# Edge excess density from the capture numbers of circular islands

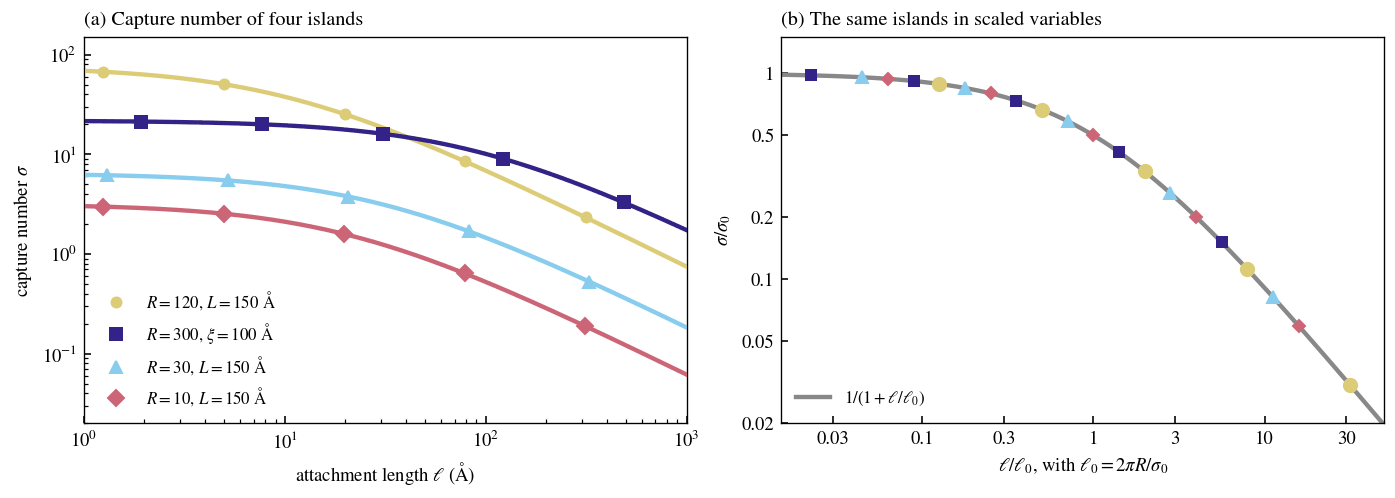

**Figure 1.** Capture number of four model islands with finite edge attachment, from steady-state continuum diffusion. (a) $\sigma$ against attachment length $\ell=D/k$, where $D$ is the adatom diffusion coefficient and $k$ the attachment coefficient, uniform along the edge. Three islands of radius $R$ sit at the centre of a circular capture zone of radius $L$; the fourth (squares) lies on a terrace with fixed screening length $\xi$. (b) The same points, scaled by the perfect-sink value $\sigma_0=\sigma(\ell\to0)$ and by $\ell_0=2\pi R/\sigma_0$. Symbols keep their left-to-right order between panels. The capture number is defined by $J=\sigma D(\bar n-n_{\rm eq})$, with $J$ the net attachment current from the lower terrace and $n_{\rm eq}$ the adatom density at which attachment and detachment balance. The reference density $\bar n$ is the zone mean for the first three islands and the far-field density for the fourth.

The capture curves also fix the adatom density at the island edge, which is not plotted. Terrace and edge act as resistances in series, $1/\sigma=1/\sigma_0+\ell/(2\pi R)$, so the fraction of the reference excess that remains at the edge is

$$f=\frac{n(R)-n_{\rm eq}}{\bar n-n_{\rm eq}}=\frac{\sigma\ell}{2\pi R}=1-\frac{\sigma}{\sigma_0}.$$

The crossing of the yellow and dark blue curves in Fig. 1a shows how much $f$ can differ at equal $\sigma$. The product of the two coordinates read there is close to 600 Å. Division by the perimeters, 754 and 1885 Å, gives $f\approx0.80$ for the island with $R=120$ Å and $f\approx0.32$ for that with $R=300$ Å. The two islands have the same total resistance, but the smaller one is limited mainly by attachment and the larger one mainly by terrace transport. The ratio of the two fractions is the inverse ratio of the radii, whatever the values of $\sigma_0$. To the right of the crossing the perimeter increasingly sets the order of these two curves, as both approach $\sigma=2\pi R/\ell$.

In Fig. 1b the abscissa is itself the ratio of edge drop to terrace drop, $f/(1-f)=\ell/\ell_0$. The collapse is exact for these geometries because the flux is uniform around each edge; an off-centre island would deviate from it. The scaling length $\ell_0$ can be recovered by matching symbols between the panels. The third diamond lies at $\ell/\ell_0=1$, so its abscissa in Fig. 1a is $\ell_0$ for $R=10$ Å. The second and third circles lie at about 0.5 and 2, and the geometric mean of their attachment lengths gives $\ell_0\approx10$ Å for $R=120$ Å. The largest of the three islands in capture zones thus has the shortest $\ell_0$ and is the first to become attachment-limited as $\ell$ increases. Its terrace is a ring only $w=L-R=30$ Å wide. For uniform deposition on a narrow strip drained at one side, the mean terrace drop equals the edge drop when $\ell=w/3$, here 10 Å, in agreement with the value read from the symbols.

For the islands in capture zones, the same reading gives the rise in adatom density caused by slow attachment. In steady state, without desorption or nucleation of new islands, $J$ is fixed by the deposition rate and the zone area. A lower $\sigma$ therefore leaves the growth rate unchanged and raises the mean excess density by $\sigma_0/\sigma=1+\ell/\ell_0$. At the crossing this factor is about 5 for the island with $R=120$ Å.